\section*{Gate-dependent access resistance disguised as channel length}

\subsection*{Premises and statement}

Consider a family of field-effect transistors of width $W$ that differ in the mask length $L_m$, the drawn distance between the source and drain contacts. The source is grounded. The overdrive is $V_{ov}=V_G-V_T>0$, with $V_G$ the gate voltage and $V_T$ the threshold voltage. The total resistance $R$ is the limit of $V_{DS}/I_D$ as the drain voltage $V_{DS}$ tends to zero, $I_D$ being the drain current. The premises are as follows.

\begin{description}
\item[P1.] The channel is a uniform n-type sheet of length $L=L_m-\Delta L>0$. The offset $\Delta L$ is the same for all devices and does not depend on bias; a positive $\Delta L$ means a channel shorter than drawn.
\item[P2.] The mobile charge per unit channel area has the magnitude $Q=C_{ox}V_{ov}$ and drifts with mobility $\mu$. The gate capacitance per area $C_{ox}$, the mobility and the threshold voltage depend neither on $V_{ov}$ nor on $L_m$.
\item[P3.] The access resistance $R_{SD}$, the sum of the source-side and drain-side resistances, lies in series with the channel and is the same for all devices at a given overdrive.
\item[P4.] With constants $R_0$ and $a$,
\begin{equation}\label{eq:access}
R_{SD}=R_0+\frac{a}{V_{ov}} .
\end{equation}
\end{description}

The \emph{intersection method} is the following procedure. One plots $R$ against $L_m$ at several overdrives and extends the straight lines to their common point $(L^*,R^*)$. One then takes $L^*$ for the length offset and $R^*$ for the access resistance.

\textbf{Statement 1 (crossing).} Under P1--P4, with $k=W\mu C_{ox}$,
\begin{equation}\label{eq:total}
R=R_0+\frac{L_m-\Delta L+ka}{kV_{ov}} ,
\end{equation}
and the lines of all overdrives pass through the point
\begin{equation}\label{eq:cross}
L^*=\Delta L-ka,\qquad R^*=R_0 .
\end{equation}
The method thus assigns to each device the channel length $L_m-L^*=L+ka$ and the access resistance $R_0$. For $a>0$ the bias-dependent part of the access resistance appears as an extra channel length $ka$.

\textbf{Statement 2 (converse).} Under P1--P3 the lines share one point if and only if $R_{SD}$ has the form \eqref{eq:access} at the overdrives used. A common point therefore does not prove that the access resistance is constant.

\textbf{Statement 3 (indistinguishability).} Under P1--P4 the function $R(L_m,V_{ov})$ determines $k$, $R_0$ and $\Delta L-ka$. It does not determine $\Delta L$ and $a$ separately.

\textbf{Statement 4 (gated contacts).} Two equal contacts of length $L_c$ that obey the premises C1--C3 below satisfy P4, with
\begin{equation}\label{eq:hidden}
ka=2rL_T\coth\frac{L_c}{L_T} .
\end{equation}
Here $L_T$ is the transfer length and $r$ is the ratio of the sheet resistance under the contact to that of the channel. Three families with contact lengths in the ratio $1:2:4$, and otherwise equal, determine $L_T$, $r$ and $\Delta L$ separately.

\subsection*{Proof of Statement 1}

As $V_{DS}\to0$ the potential of every point of the channel tends to that of the source. The voltage drop across the source-side resistance and the variation of the charge along the channel are of first order in $V_{DS}$. They change the current in second order and drop out of $R$, so the charge may be set equal to $C_{ox}V_{ov}$ along the whole channel. A longitudinal field of magnitude $E$ drives the current $I_D=WQ\mu E$, and the voltage across the channel is $EL$. The sheet resistance and the channel resistance are therefore
\begin{equation}\label{eq:channel}
R_{sh}=\frac{1}{\mu C_{ox}V_{ov}},\qquad
R_{ch}=R_{sh}\frac{L}{W}=\frac{L_m-\Delta L}{kV_{ov}} .
\end{equation}
By P3, $R=R_{SD}+R_{ch}$. Writing the last term of \eqref{eq:access} as $ka/(kV_{ov})$ puts it over the same denominator as $R_{ch}$, and the sum is \eqref{eq:total}. The unit of $k$ is A\,m/V$^2$ and that of $a$ is $\Omega$\,V, or V$^2$/A, so the product $ka$ is a length.

At fixed overdrive, \eqref{eq:total} is a straight line $R=mL_m+R_{int}$ with slope and intercept
\begin{equation}\label{eq:line}
m=\frac{1}{kV_{ov}},\qquad
R_{int}=R_0+\frac{ka-\Delta L}{kV_{ov}} .
\end{equation}
The lines of two different overdrives $V_1$ and $V_2$ differ by
\begin{equation}
R(L_m,V_1)-R(L_m,V_2)=\frac{L_m-\Delta L+ka}{k}\left(\frac{1}{V_1}-\frac{1}{V_2}\right).
\end{equation}
The bracket is not zero, so the difference vanishes at the single abscissa $L_m=\Delta L-ka$. There the fraction in \eqref{eq:total} is zero and $R=R_0$. Neither coordinate contains $V_1$ or $V_2$, so every pair of lines meets at the same point. This proves \eqref{eq:cross}.

For $a>0$ we have $L^*<\Delta L<L_m$: the crossing lies on the extension of the lines, to the left of every device of the family. It lies at a negative mask length when $ka>\Delta L$. The ordinate $R^*$ falls short of the access resistance by $a/V_{ov}$, which by \eqref{eq:channel} is the resistance of a piece of channel of length $ka$.

\subsection*{Proof of Statement 2}

Drop P4, put $x=1/V_{ov}$, and write the access resistance as an arbitrary function $S(x)$. By P1--P3,
\begin{equation}\label{eq:general}
R=S(x)+\frac{(L_m-\Delta L)\,x}{k} .
\end{equation}
Suppose that all lines pass through $(L^*,R^*)$. Inserting this point in \eqref{eq:general} and solving for $S$ gives, at every overdrive used,
\begin{equation}
S(x)=R^*+\frac{\Delta L-L^*}{k}\,x .
\end{equation}
This is \eqref{eq:access} with $R_0=R^*$ and $a=(\Delta L-L^*)/k$. The opposite implication is Statement 1, so the equivalence is proved. A constant access resistance is the special case $a=0$, and every other value of $a$ gives a common point as well.

Equation \eqref{eq:general} also locates the crossing of two lines when P4 fails. Let $S_1$ and $S_2$ be the values of $S$ at $x_1\ne x_2$. Equating the two resistances gives the abscissa $L_\times$, and inserting it in either line gives the ordinate $R_\times$:
\begin{equation}\label{eq:chord}
L_\times=\Delta L-k\,\frac{S_1-S_2}{x_1-x_2},\qquad
R_\times=\frac{x_1S_2-x_2S_1}{x_1-x_2} .
\end{equation}
The quotient in $L_\times$ is the slope of the chord through the two points of the graph of $S(x)$, and $R_\times$ is the intercept of that chord at $x=0$. Any two points lie on a straight line, so a test of P4 needs at least three overdrives.

For differentiable $S$, let $x_2\to x_1$. The chord becomes the tangent, and $dS/dx=-V_{ov}^2\,dR_{SD}/dV_{ov}$ gives
\begin{equation}\label{eq:tangent}
L_\times=\Delta L+kV_{ov}^2\frac{dR_{SD}}{dV_{ov}},\qquad
R_\times=R_{SD}+V_{ov}\frac{dR_{SD}}{dV_{ov}} .
\end{equation}
Wherever $dR_{SD}/dV_{ov}<0$, neighbouring lines thus cross at $L_\times<\Delta L$ and $R_\times<R_{SD}$. The apparent channel is too long and the apparent access resistance too small, whatever the functional form of the decrease.

\subsection*{Proof of Statement 3}

By \eqref{eq:line} the slope at a known overdrive gives $k=1/(mV_{ov})$, and by \eqref{eq:cross} the crossing gives $R_0$ and $\Delta L-ka$. These three quantities fix the right side of \eqref{eq:total} completely. Now make the replacement
\begin{equation}\label{eq:shift}
\Delta L\to\Delta L+s,\qquad a\to a+\frac{s}{k},
\end{equation}
with any length $s$ that keeps all channel lengths positive. It leaves $k$, $R_0$ and $\Delta L-ka$ unchanged, and with them the resistance of every device at every overdrive. Further mask lengths or further overdrives therefore cannot determine $s$, which proves the statement. For $a>0$ the choice $s=-ka$ produces a family with the constant access resistance $R_0$ and with channels longer by $ka$, whose resistances coincide with those of the original family.

If $\Delta L$ is known independently, the crossing yields $a=(\Delta L-L^*)/k$. If it is known merely that $\Delta L\ge0$, it yields the bound $a\ge-L^*/k$. Reading the intercept at $L_m=0$ separately for each overdrive does not remove the ambiguity, since \eqref{eq:access} and \eqref{eq:line} give $R_{int}=R_{SD}-\Delta L/(kV_{ov})$, which equals $R_{SD}$ when $\Delta L=0$ and differs from it otherwise.

The hidden length also enters a mobility taken from a single device. Let $a\ge0$ and $\Lambda=L+ka$. The conductance $G=1/R$ and its derivative follow from \eqref{eq:total}:
\begin{equation}
G=\frac{kV_{ov}}{\Lambda+kR_0V_{ov}},\qquad
\frac{dG}{dV_G}=\frac{k\Lambda}{(\Lambda+kR_0V_{ov})^2} .
\end{equation}
The denominators cancel in the combination
\begin{equation}
Y=\frac{G}{\sqrt{dG/dV_G}}=\sqrt{\frac{k}{\Lambda}}\;(V_G-V_T).
\end{equation}
Thus $Y$ is linear in $V_G$, is free of $R_0$, and extrapolates to zero at the true threshold voltage, so it supplies the $V_T$ needed to form the overdrives. Its slope contains $\Lambda$ in place of $L$. Defining an apparent mobility from this slope and the true channel length gives
\begin{equation}\label{eq:mobility}
\mu_{app}=\frac{L}{WC_{ox}}\left(\frac{dY}{dV_G}\right)^2=\mu\,\frac{L}{L+ka} .
\end{equation}
For $a>0$ this falls as the channel is shortened and equals $\mu/2$ at $L=ka$, although $\mu$ is constant by P2. The mobility $k/(WC_{ox})$ obtained from the slopes \eqref{eq:line} is independent of $a$ and equals $\mu$.

\subsection*{Proof of Statement 4}

The model of a gated contact has three premises, added to P1 and P2.

\begin{description}
\item[C1.] Each of two equal metal contacts is an equipotential and covers a length $L_c$ of the sheet over its full width. The sheet ends at the far edge of the contact. Current crosses the covered interface with a density equal to the local potential difference divided by the contact resistivity $\rho_c$. The leads add a bias-independent total resistance $R_0$.
\item[C2.] The back gate extends under the contacts and induces there a uniform mobile charge of magnitude $Q_c=C_cV_{ov}$ per area, with the threshold voltage of the channel. The coupling $C_c$ and the mobility $\mu_c$ of this charge are constants, so the sheet resistance under the contact is $R_{sk}=1/(\mu_cC_cV_{ov})$.
\item[C3.] The interface conductance per area is proportional to that charge: $1/\rho_c=\gamma Q_c$, with a constant $\gamma$ of unit V$^{-1}$\,s$^{-1}$.
\end{description}

Take the source contact, with the metal at zero potential, and measure $y$ from the channel edge into the contact. Let $\phi(y)$ be the potential of the sheet and $I(y)$ the current in the sheet in the direction of increasing $y$. Ohm's law along the sheet and current conservation in a strip of length $dy$ give
\begin{equation}\label{eq:tl}
\frac{d\phi}{dy}=-\frac{R_{sk}}{W}\,I,\qquad
\frac{dI}{dy}=-\frac{W}{\rho_c}\,\phi .
\end{equation}
Differentiating the second equation and inserting the first yields
\begin{equation}
\frac{d^2I}{dy^2}=\frac{I}{L_T^2},\qquad L_T=\sqrt{\frac{\rho_c}{R_{sk}}} .
\end{equation}
The whole drain current enters at the channel edge and none leaves through the end of the sheet, so $I(0)=I_D$ and $I(L_c)=0$. The solution with these boundary values, and the potential that follows from the second of equations \eqref{eq:tl} with $\rho_c/L_T=R_{sk}L_T$, are
\begin{align}
I(y)&=I_D\,\frac{\sinh[(L_c-y)/L_T]}{\sinh(L_c/L_T)},\\
\phi(y)&=I_D\,\frac{R_{sk}L_T}{W}\,\frac{\cosh[(L_c-y)/L_T]}{\sinh(L_c/L_T)} .
\end{align}
The resistance of one contact is $R_c=\phi(0)/I_D$. Equations \eqref{eq:tl} are linear, so the drain contact, in which the current is reversed, has the same resistance. Hence
\begin{equation}\label{eq:rc}
R_c=\frac{R_{sk}L_T}{W}\coth\frac{L_c}{L_T},\qquad R_{SD}=R_0+2R_c .
\end{equation}

By C2 and C3 both $R_{sk}$ and $\rho_c$ are proportional to $1/V_{ov}$. The overdrive cancels in their ratio, which leaves $L_T$ constant and $R_c$ proportional to $1/V_{ov}$. The access resistance therefore satisfies P3 and P4, with
\begin{equation}\label{eq:a}
L_T=\sqrt{\frac{\mu_c}{\gamma}},\qquad
a=\frac{2L_T}{W\mu_cC_c}\coth\frac{L_c}{L_T} .
\end{equation}
Multiplication by $k=W\mu C_{ox}$ gives \eqref{eq:hidden}, with
\begin{equation}
r=\frac{R_{sk}}{R_{sh}}=\frac{\mu C_{ox}}{\mu_cC_c} .
\end{equation}
The hidden length is independent of the width. It decreases as the contacts are lengthened and tends to $2rL_T$ for $L_c\to\infty$.

This dependence on $L_c$ separates $ka$ from $\Delta L$. Take three families with known contact lengths $\ell$, $2\ell$ and $4\ell$ and with the same $\Delta L$, $r$ and $L_T$. With $u=\ell/L_T$ and $A=2rL_T$, their crossings lie at
\begin{equation}
L_j^*=\Delta L-A\coth(2^{\,j-1}u),\qquad j=1,2,3 .
\end{equation}
The offset cancels in differences. Since $\coth z-\coth2z=\sinh(2z-z)/(\sinh z\,\sinh2z)=1/\sinh2z$, the differences are
\begin{equation}
D_1=L_2^*-L_1^*=\frac{A}{\sinh2u},\qquad
D_2=L_3^*-L_2^*=\frac{A}{\sinh4u} .
\end{equation}
Their ratio is $D_1/D_2=2\cosh2u$, which increases monotonically for $u>0$ and so has a unique inverse:
\begin{equation}\label{eq:invert}
u=\frac12\,\mathrm{arcosh}\frac{D_1}{2D_2},\qquad
A=D_1\sinh2u,\qquad
\Delta L=L_1^*+A\coth u .
\end{equation}
Then $L_T=\ell/u$ and $r=A/(2L_T)$, which completes the proof.

\subsection*{A contact with fixed resistivity}

Keep C1 and C2, replace C3 by a constant $\rho_c$, and take $L_c\to\infty$. Equation \eqref{eq:rc} becomes $R_c=\sqrt{\rho_cR_{sk}}/W$, so that
\begin{equation}
R_{SD}=R_0+\frac{b}{\sqrt{V_{ov}}},\qquad
b=\frac{2}{W}\sqrt{\frac{\rho_c}{\mu_cC_c}} .
\end{equation}
Now $S=R_0+b\sqrt{x}$ is strictly concave, and by Statement 2 no three lines share a point. Factoring $x_1-x_2=(\sqrt{x_1}-\sqrt{x_2})(\sqrt{x_1}+\sqrt{x_2})$ in \eqref{eq:chord} gives the crossing of each pair:
\begin{equation}\label{eq:fixed}
L_\times=\Delta L-\frac{kb\sqrt{V_1V_2}}{\sqrt{V_1}+\sqrt{V_2}},\qquad
R_\times=R_0+\frac{b}{\sqrt{V_1}+\sqrt{V_2}} .
\end{equation}
For $V_1,V_2\to V_{ov}$ these tend to $L_\times=\Delta L-rL_T$ and $R_\times=R_0+R_c$, where $L_T=\sqrt{\rho_c\mu_cC_cV_{ov}}$ now depends on the overdrive. Of the contact resistance $2R_c$, one half is then read as access resistance and the other half as channel length.

\subsection*{Numerical illustration}

Let P1, P2 and C1--C3 serve as a model of back-gated MoS$_2$ transistors with gated Ni contacts. All material and interface parameters are assumed, so the results are those of the model and not measured properties of MoS$_2$ or Ni. The assumed gate dielectric has the thickness $t_{ox}=20$~nm and the relative permittivity $\varepsilon_r=4$. The other assumed values are $\mu=30$~cm$^2$/(V\,s), $\mu_c=30$~cm$^2$/(V\,s), $C_c/C_{ox}=0.5$, $\gamma=1$~V$^{-1}$\,ps$^{-1}$, $\Delta L=20$~nm and $R_0=0.5$~k$\Omega$. The devices have $W=1$~$\mu$m and $L_c=200$~nm.

These inputs give $C_{ox}=\varepsilon_r\varepsilon_0/t_{ox}=177$~nF/cm$^2$, $k=5.31$~$\mu$A\,$\mu$m/V$^2$ and $r=2$. From \eqref{eq:a}, $L_T=54.8$~nm and $a=41.3$~k$\Omega$\,V, so the hidden length is $ka=219.4$~nm. The table lists the resistances from \eqref{eq:channel} and \eqref{eq:rc} at three mask lengths, with the slope and intercept of each line. Resistances are in k$\Omega$ and slopes in k$\Omega$/$\mu$m.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$V_{ov}$ (V) & $R_{SD}$ & $R$(200 nm) & $R$(400 nm) & $R$(800 nm) & $m$ & $R_{int}$\\
\hline
2 & 21.15 & 38.09 & 56.91 & 94.56 & 94.12 & 19.27\\
4 & 10.82 & 19.29 & 28.71 & 47.53 & 47.06 & 9.88\\
8 & 5.66 & 9.90 & 14.60 & 24.01 & 23.53 & 5.19\\
\hline
\end{tabular}
\end{center}

All three lines meet at $L^*=-199.4$~nm and $R^*=0.50$~k$\Omega$, in agreement with \eqref{eq:cross}. The access resistance of the model is 42.3 times this reading at the lowest overdrive and 11.3 times it at the highest. The shortest device has a channel of 180~nm, to which the method assigns 399~nm. By \eqref{eq:mobility} its apparent mobility is 13.5~cm$^2$/(V\,s), and that of the longest device is 23.4~cm$^2$/(V\,s).

The lines of $R$ against $L_m$, drawn through the devices of the table with $L_c=200$~nm, are still well apart at the true offset $\Delta L=20$~nm, where the channel length vanishes and each gives the access resistance $R_{SD}$ of its own overdrive. They meet only after a further extension by the hidden length $ka=219.4$~nm, at a negative mask length and at the lead resistance $R_0$.

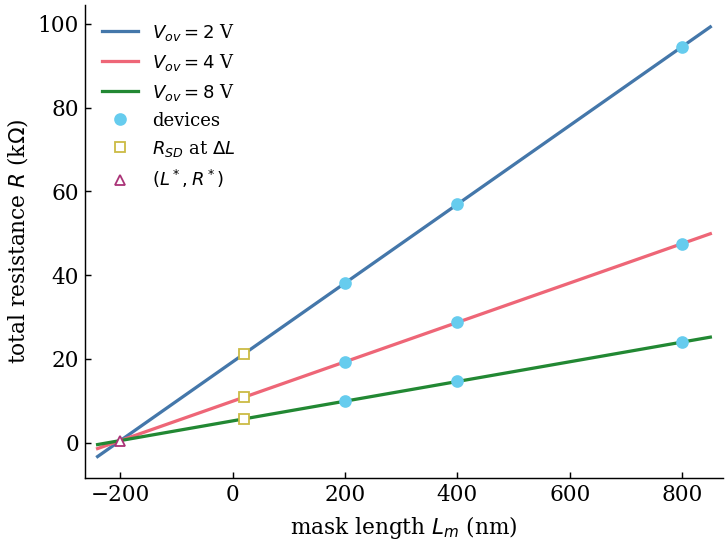

If instead $\rho_c$ is held at 282~$\Omega$\,$\mu$m$^2$, its value at 4~V, and the contacts are infinitely long, the common point is lost. By \eqref{eq:fixed} the lines of the two lower overdrives cross at -70.7~nm and those of the two higher overdrives at -108.3~nm.

With C3 restored, families with contact lengths of 50, 100 and 200~nm have their crossings at -283.2, -210.8 and -199.4~nm. The differences are $D_1=72.47$~nm and $D_2=11.38$~nm. Equation \eqref{eq:invert} then returns $L_T=54.8$~nm, $r=2$ and $\Delta L=20$~nm, and so separates the length offset from the length contributed by the gated contacts.